# Appendix A. The Euler–Maclaurin formula and Mulholland's expansion for the linear rotor

The Euler–Maclaurin formula expresses a sum over integers as an integral, a finite number of end-point corrections and a remainder. Applied to the partition function of a rigid linear rotor, it gives an expansion in inverse powers of the temperature and shows that the heat capacity approaches its classical value from above.

Throughout, $g(t)=O(t^p)$ means that $|g(t)|/t^p$ stays bounded as $t\to0^+$. A series is called asymptotic if the error of each fixed truncation is of the order of the first omitted term. The bound may depend on the point of truncation, so an asymptotic series need not converge.

## A.1 Bernoulli polynomials

The Bernoulli polynomials are defined by $B_0(x)=1$ and, for $n\ge1$,

$$
B_n'(x)=nB_{n-1}(x),\qquad \int_0^1B_n(x)\,dx=0. \tag{A1}
$$

The first condition fixes $B_n(x)$ up to a constant, and the second fixes that constant. Successive integration gives

$$
\begin{aligned}
B_1(x)&=x-\tfrac12, & B_2(x)&=x^2-x+\tfrac16,\\
B_3(x)&=x^3-\tfrac32x^2+\tfrac12x, & B_4(x)&=x^4-2x^3+x^2-\tfrac1{30}.
\end{aligned}
$$

The Bernoulli numbers are $B_n=B_n(0)$, so that $B_1=-\tfrac12$ in this convention. Three properties are needed.

**End values.** For $n\ge2$, Eq. (A1) gives $B_n(1)-B_n(0)=n\int_0^1B_{n-1}(x)\,dx=0$. The periodic function $P_n(x)=B_n(x-\lfloor x\rfloor)$ is therefore continuous for $n\ge2$ and equals $B_n$ at every integer. By (A1), the Taylor expansion about the origin is $B_n(x)=\sum_{j=0}^n\binom njB_jx^{n-j}$. Setting $x=1$ gives the recurrence $\sum_{j=0}^{n-1}\binom njB_j=0$ for $n\ge2$, from which

$$
B_2=\tfrac16,\qquad B_4=-\tfrac1{30},\qquad B_6=\tfrac1{42},\qquad B_8=-\tfrac1{30}.
$$

**Reflection.** The polynomials $(-1)^nB_n(1-x)$ also satisfy the defining conditions, so they coincide with $B_n(x)$. At $x=0$ this identity and the equality of the end values give $B_n=(-1)^nB_n$ for $n\ge2$. Hence $B_3=B_5=\dots=0$.

**Bound.** Let $\beta_{n,r}=\int_0^1B_n(x)e^{-2\pi irx}dx$ be the Fourier coefficients of $P_n$, with $n\ge1$. The coefficient with $r=0$ vanishes by (A1). For $r\ne0$, integration by parts gives $\beta_{1,r}=-1/(2\pi ir)$. For $n\ge2$ the boundary term cancels, leaving $\beta_{n,r}=n\beta_{n-1,r}/(2\pi ir)$. Thus $\beta_{n,r}=-n!/(2\pi ir)^n$. For $n=2m\ge2$ the Fourier series converges absolutely and $P_{2m}$ is continuous, so the two are equal:

$$
P_{2m}(x)=(-1)^{m+1}\frac{2\,(2m)!}{(2\pi)^{2m}}\sum_{r=1}^\infty\frac{\cos2\pi rx}{r^{2m}}.
$$

The modulus of the sum is greatest at $x=0$, where every cosine equals one. In terms of the Riemann zeta function,

$$
B_{2m}=(-1)^{m+1}\frac{2\,(2m)!\,\zeta(2m)}{(2\pi)^{2m}},\qquad |P_{2m}(x)|\le|B_{2m}|. \tag{A2}
$$

## A.2 The summation formula

Let $a<b$ and $m\ge1$ be integers, and let $f$ have $2m$ continuous derivatives on $[a,b]$. Between the integers $n$ and $n+1$ we have $P_1(x)=x-n-\tfrac12$, which rises with unit slope from $-\tfrac12$ to $\tfrac12$. Integration by parts gives

$$
\int_n^{n+1}P_1f'\,dx=\frac{f(n)+f(n+1)}2-\int_n^{n+1}f\,dx.
$$

Add these equations for $n=a,\dots,b-1$. Each interior integer receives weight one and each end point weight one half. Supplying the missing halves yields

$$
\sum_{n=a}^bf(n)=\int_a^bf\,dx+\frac{f(a)+f(b)}2+L_1,\qquad L_j=\frac1{j!}\int_a^bP_jf^{(j)}dx. \tag{A3}
$$

For $j\ge2$, the relation $P_{j-1}=P_j'/j$ holds between the integers. Integrate $L_{j-1}$ by parts on each unit interval. The boundary terms at interior integers cancel because $P_j$ is continuous, so

$$
L_{j-1}=\frac{B_j}{j!}\left[f^{(j-1)}(b)-f^{(j-1)}(a)\right]-L_j.
$$

Use this relation for $j=2,3,\dots,2m$ in turn. The boundary term of index $j$ enters $L_1$ with the sign $(-1)^j$, and those with odd $j$ vanish with $B_j$. The last integral enters as $-L_{2m}$. Equation (A3) becomes the **Euler–Maclaurin formula**

$$
\sum_{n=a}^bf(n)=\int_a^bf\,dx+\frac{f(a)+f(b)}2+\sum_{k=1}^m\frac{B_{2k}}{(2k)!}\left[f^{(2k-1)}(b)-f^{(2k-1)}(a)\right]+R_m. \tag{A4}
$$

The remainder and its bound, which follows from (A2), are

$$
R_m=-\frac1{(2m)!}\int_a^bP_{2m}f^{(2m)}dx,\qquad |R_m|\le\frac{|B_{2m}|}{(2m)!}\int_a^b\left|f^{(2m)}\right|dx. \tag{A5}
$$

Suppose further that $f$ and $f^{(2m)}$ are absolutely integrable on $[a,\infty)$, and that $f$ and its first $2m-1$ derivatives vanish at infinity. Every term on the right of (A4) then has a limit as $b\to\infty$. The formula holds for the infinite sum, with the terms at $b$ omitted.

## A.3 The rotor sum

Consider independent rigid linear rotors in canonical equilibrium at temperature $T$. The nuclei are taken to be distinguishable, so that every angular momentum $J=0,1,2,\dots$ is allowed. The levels have degeneracy $2J+1$ and energy $k_B\theta\,\varepsilon_J$, where $\varepsilon_J=J(J+1)$ and $\theta=\hbar^2/(2Ik_B)$ is the rotational temperature for a moment of inertia $I$. Nuclear spin is taken to contribute a constant factor, which is omitted. With $t=\theta/T$, the partition function is

$$
q(t)=\sum_{J=0}^\infty(2J+1)\,e^{-tJ(J+1)}. \tag{A6}
$$

The mean energy per rotor is $U=-k_B\theta\,d\ln q/dt$. Since $dt/dT=-t/T$, the heat capacity $C_{\rm rot}=dU/dT$ is

$$
\frac{C_{\rm rot}}{k_B}=t^2\frac{d^2\ln q}{dt^2}=t^2\left(\langle\varepsilon^2\rangle-\langle\varepsilon\rangle^2\right). \tag{A7}
$$

The averages use the terms of (A6), divided by $q$, as weights. Termwise differentiation is allowed because the differentiated sums converge uniformly on $t\ge t_0$ for any $t_0>0$.

To obtain all orders at once, put $N=2J+1$, so that $J(J+1)=(N^2-1)/4$. Then $q=e^{t/4}\sum Ne^{-tN^2/4}$, summed over odd positive $N$. This is the sum over all positive $N$ less the sum over even $N=2n$:

$$
q(t)=e^{t/4}\left[S(t/4)-2S(t)\right],\qquad S(s)=\sum_{n=0}^\infty n\,e^{-sn^2}. \tag{A8}
$$

For $s>0$ the function $f(x)=xe^{-sx^2}$ meets the conditions of Section A.2 for every $m$, because each of its derivatives is a polynomial times a Gaussian. Its integral over $[0,\infty)$ is $1/(2s)$, and $f(0)=0$. The power series $f(x)=\sum_{j\ge0}(-s)^jx^{2j+1}/j!$ supplies the derivatives at the origin:

$$
f^{(2k-1)}(0)=\frac{(2k-1)!}{(k-1)!}\,(-s)^{k-1}.
$$

Insert these values in (A4) with $a=0$ and $b\to\infty$. By (A2), $(-1)^{k-1}B_{2k}=|B_{2k}|$, and therefore

$$
S(s)=\frac1{2s}-\sum_{k=1}^m\frac{|B_{2k}|}{2\,k!}\,s^{k-1}+R_m(s). \tag{A9}
$$

## A.4 The remainder and its derivatives

The dependence of the remainder on $s$ follows from scaling. With $u=\sqrt s\,x$ and $\varphi(u)=ue^{-u^2}$,

$$
f(x)=s^{-1/2}\varphi(u),\qquad f^{(2m)}(x)=s^{m-1/2}\varphi^{(2m)}(u).
$$

Changing the variable in (A5) contributes another factor $s^{-1/2}$, so

$$
|R_m(s)|\le\frac{|B_{2m}|}{(2m)!}\,K_m\,s^{m-1},\qquad K_m=\int_0^\infty\left|\varphi^{(2m)}(u)\right|du. \tag{A10}
$$

The constant $K_m$ is finite and independent of $s$. This bound has the same order as the last term retained in (A9). To sharpen it, write (A9) with $m+1$ in place of $m$. The difference $R_m-R_{m+1}$ is the term $k=m+1$, a multiple of $s^m$, and $R_{m+1}=O(s^m)$ by (A10). Hence $R_m=O(s^m)$, and the series is asymptotic.

The heat capacity requires two derivatives, so the derivatives of the remainder must be bounded as well. In the integral (A5), taken over $x$, the factor $P_{2m}(x)$ does not depend on $s$, and the Gaussian decay permits differentiation under the integral sign. For any smooth function $\psi$ and any power $p$,

$$
s\frac{\partial}{\partial s}\left[s^p\psi(\sqrt s\,x)\right]=s^p\left[p\,\psi(u)+\tfrac12u\,\psi'(u)\right].
$$

If $\psi$ is a polynomial times a Gaussian, so is the bracket on the right, and the power of $s$ is unchanged. The argument leading to (A10) can thus be repeated after each application of $s\,\partial/\partial s$, with a different constant. It follows that $sR_m'$ and $s^2R_m''$ are also $O(s^m)$. The expansion may be differentiated twice term by term, each derivative lowering the order of the remainder by one.

## A.5 Mulholland's expansion

Substitute (A9) in (A8). The leading terms combine to $2/t-1/t=1/t$. The term of index $k$ acquires the factor $2-4^{1-k}=2(1-2^{1-2k})$, which gives

$$
q(t)=e^{t/4}\left[\frac1t+\sum_{k=1}^mc_kt^{k-1}+O(t^m)\right],\qquad c_k=\left(1-2^{1-2k}\right)\frac{|B_{2k}|}{k!}. \tag{A11}
$$

The first four coefficients are

$$
c_1=\frac1{12},\qquad c_2=\frac7{480},\qquad c_3=\frac{31}{8064},\qquad c_4=\frac{127}{92160}.
$$

Now expand the exponential and write $tq\sim1+\sum_{n\ge1}a_nt^n$. With $c_0=1$, the product of the two series has the coefficients $a_n=\sum_{k=0}^nc_k/[4^{n-k}(n-k)!]$. Thus

$$
a_1=\frac14+\frac1{12}=\frac13,\qquad a_2=\frac1{32}+\frac1{48}+\frac7{480}=\frac1{15},
$$

and the same rule gives $a_3=4/315$ and $a_4=1/315$. The result is **Mulholland's expansion**,

$$
q=\frac T\theta+\frac13+\frac1{15}\frac\theta T+\frac4{315}\left(\frac\theta T\right)^2+\frac1{315}\left(\frac\theta T\right)^3+O\!\left(\frac{\theta^4}{T^4}\right). \tag{A12}
$$

It holds for the rigid rotor with all $J$ allowed, in the limit $\theta/T\to0$ at a fixed number of terms.

The infinite series diverges. To see this, put $\eta_k=(1-2^{1-2k})\zeta(2k)$, which tends to one as $k\to\infty$. By (A2), $c_k=2\eta_k(2k)!/[k!\,(2\pi)^{2k}]$, so successive terms in (A11) have the ratio

$$
\frac{c_{k+1}t}{c_k}=\frac{\eta_{k+1}}{\eta_k}\,\frac{(k+\frac12)\,t}{\pi^2}. \tag{A13}
$$

This ratio grows without bound for every $t>0$. For small $t$ it passes through one near $k=\pi^2/t$, and the terms increase from there on. All contributions to $a_n$ are positive, so $a_n\ge c_n$, and the series (A12) diverges too.

## A.6 Heat capacity and its overshoot

Write $\ln(tq)\sim\sum_{n\ge1}\ell_nt^n$. Comparing powers of $t$ in the identity $(tq)'=(tq)\,[\ln(tq)]'$ gives

$$
n\ell_n=na_n-\sum_{j=1}^{n-1}j\,\ell_j\,a_{n-j}.
$$

The first two steps are $\ell_1=\tfrac13$ and $2\ell_2=\tfrac2{15}-\tfrac19=\tfrac1{45}$. Continuing to $n=4$,

$$
\ln q=-\ln t+\frac t3+\frac{t^2}{90}+\frac{8t^3}{2835}+\frac{59t^4}{56700}+O(t^5). \tag{A14}
$$

The factor $e^{t/4}$ is analytic, and so is the logarithm near $tq=1$. By the product and chain rules, the remainder in (A14) therefore inherits the derivative bounds of Section A.4. The operator $t^2d^2/dt^2$ in (A7) turns $-\ln t$ into one, removes the linear term and multiplies $t^n$ by $n(n-1)$:

$$
\frac{C_{\rm rot}}{k_B}=1+\frac1{45}\left(\frac\theta T\right)^2+\frac{16}{945}\left(\frac\theta T\right)^3+\frac{59}{4725}\left(\frac\theta T\right)^4+O\!\left(\frac{\theta^5}{T^5}\right). \tag{A15}
$$

The leading correction is positive, so $C_{\rm rot}$ exceeds the classical value $k_B$ at all sufficiently high temperatures. In the opposite limit $t\to\infty$, the sum (A6) is $q=1+3e^{-2t}+\dots$, and (A7) gives $C_{\rm rot}/k_B\sim12t^2e^{-2t}\to0$.

The heat capacity is thus a continuous function of $T$ that starts from zero and approaches $k_B$ from above. It must attain a maximum greater than $k_B$ at a finite temperature. Because $C_{\rm rot}/k_B$ is a function of $t$ alone, the height of this maximum is independent of $\theta$, and its temperature is proportional to $\theta$. The polynomial displayed in (A15) increases monotonically with $t$ and has no maximum, so the peak has to be located from the sums in (A7).

## A.7 Numerical illustration: a rigid-rotor model of HD

Model HD as a rigid rotor with two distinguishable nuclei and an assumed rotational temperature $\theta$ = 64 K. All values below belong to this model. The columns marked "sum" use (A6) and (A7), cut off at $J=20$. Extending the sums to $J=40$ changes no printed digit at the highest temperature, where they converge most slowly. The columns marked (A12) and (A15) use the terms displayed in those equations.

| $T$ (K) | $t$ | $q$, sum | $q$, (A12) | $C_{\rm rot}/k_B$, sum | $1+t^2/45$ | $C_{\rm rot}/k_B$, (A15) |
|---|---|---|---|---|---|---|
| 300 | 0.213 | 5.03567 | 5.03566 | 1.00121 | 1.00101 | 1.00120 |
| 128 | 0.500 | 2.37034 | 2.37024 | 1.00905 | 1.00556 | 1.00845 |
| 64 | 1.000 | 1.41844 | 1.41587 | 1.07291 | 1.02222 | 1.05164 |
| 51.7 | 1.239 | 1.25474 | 1.24862 | 1.09762 | 1.03411 | 1.09572 |
| 32 | 2.000 | 1.05498 | 1.04286 | 0.79398 | 1.08889 | 1.42413 |

At 300 K the heat capacity exceeds $k_B$ by 0.121 %. The term $t^2/45$ supplies 83.8 % of this excess, and the three corrections in (A15) together supply 99.6 %. At 64 K the truncated series for $q$ is too low by 0.18 %, and that for the heat capacity by 2.0 %.

Solving $dC_{\rm rot}/dt=0$ with the direct sums places the maximum at $T$ = 0.807 $\theta$, or 51.7 K, the fourth row of the table. The error of (A15) is smaller in that row than at 64 K because the polynomial crosses the summed curve nearby, at 51.3 K. On further cooling the polynomial keeps rising, whereas the summed heat capacity falls and passes through $k_B$ at 38.9 K. At its maximum the heat capacity of the model is 1.098 $k_B$, an overshoot of 9.8 % above the classical value.

The summed heat capacity is compared in the figure with the polynomial (A15) and with the leading approximation $1+t^2/45$, as functions of $T$ at $\theta$ = 64 K. All three approach $k_B$ from above at high temperature. Only the sum passes through a maximum, at 51.7 K, and falls below the classical value on cooling, while both truncated series keep rising.

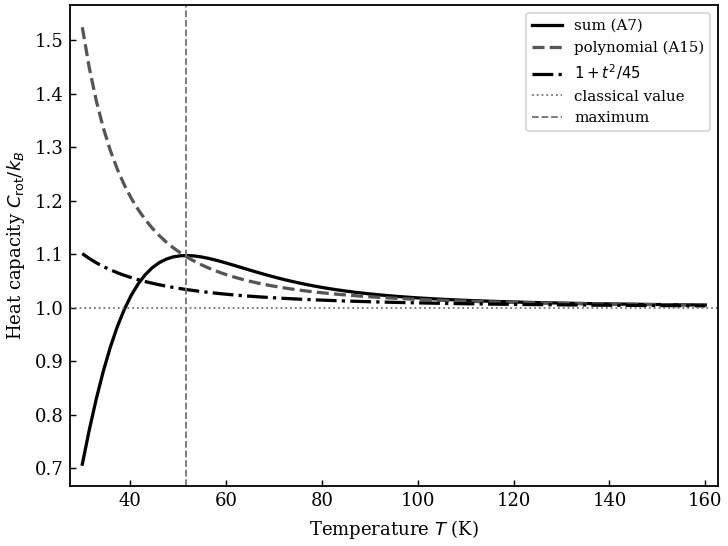

